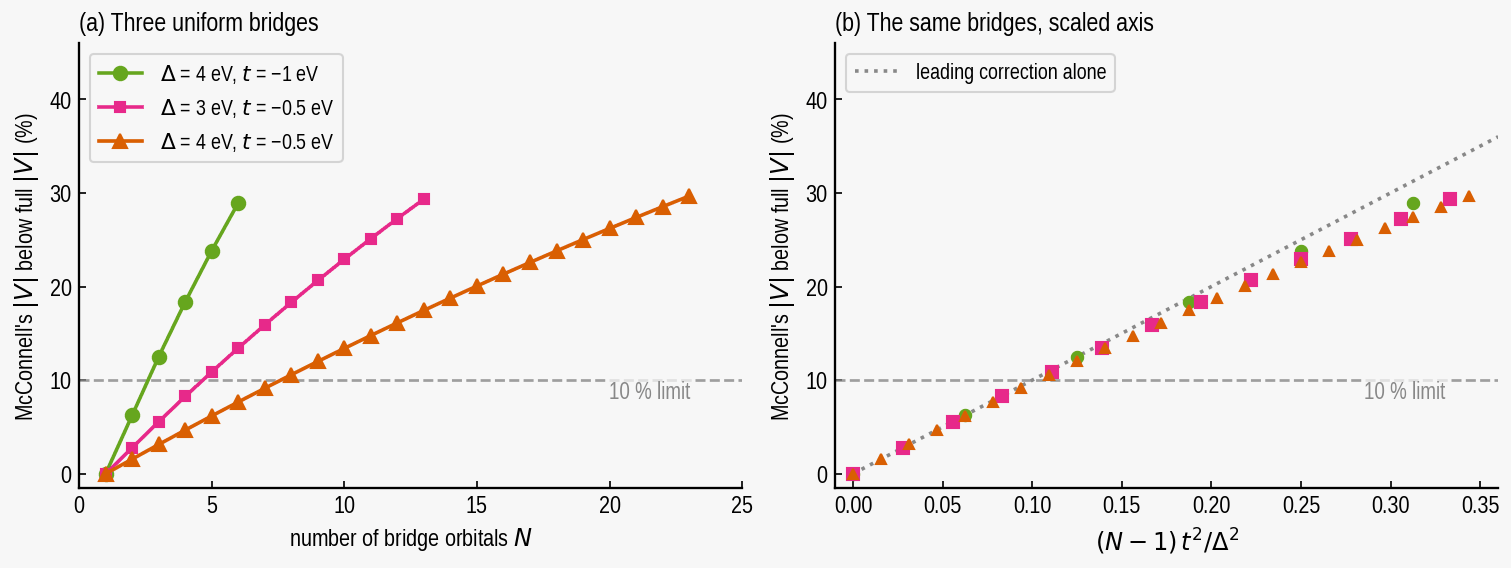

You want a uniform bridge of $N=10$ orbitals, with neighbour coupling $t=-0.5$ eV, for which McConnell's formula gives the end-to-end coupling $|V|$ to within 10%. How far must the bridge orbitals lie from the tunnelling energy? Call that distance $\Delta$. In (a), the orange triangle at $N=10$ shows that 4 eV is too little.

In (b), the markers of all three nearest-neighbour model bridges cross the dashed line at nearly the same place, $x=(N-1)t^2/\Delta^2=0.100\pm0.005$. Solving for the gap:

$$\Delta=|t|\sqrt{\frac{N-1}{x}}=0.5\sqrt{\frac{9}{0.100}}\approx4.7\pm0.1\ \text{eV}.$$

The square root halves the relative reading error.

Now read $x$ where the markers reach 20%. The same formula gives $\Delta\approx3.3\pm0.1$ eV.

The stricter tolerance costs coupling. McConnell's $|V|$ scales as $\Delta^{-10}$ here, at fixed $t$ and fixed coupling to the end groups. Correcting for the two shortfalls, the full $|V|$ drops by

$$\left(\frac{4.7}{3.3}\right)^{10}\frac{0.9}{0.8}\approx39,$$

uncertain by a factor of about two, since the tenth power magnifies the reading error.

Choose 4.7 eV if the simple formula must hold. If the bridge has to carry strong coupling, take the smaller gap and compute $V$ from the full chain.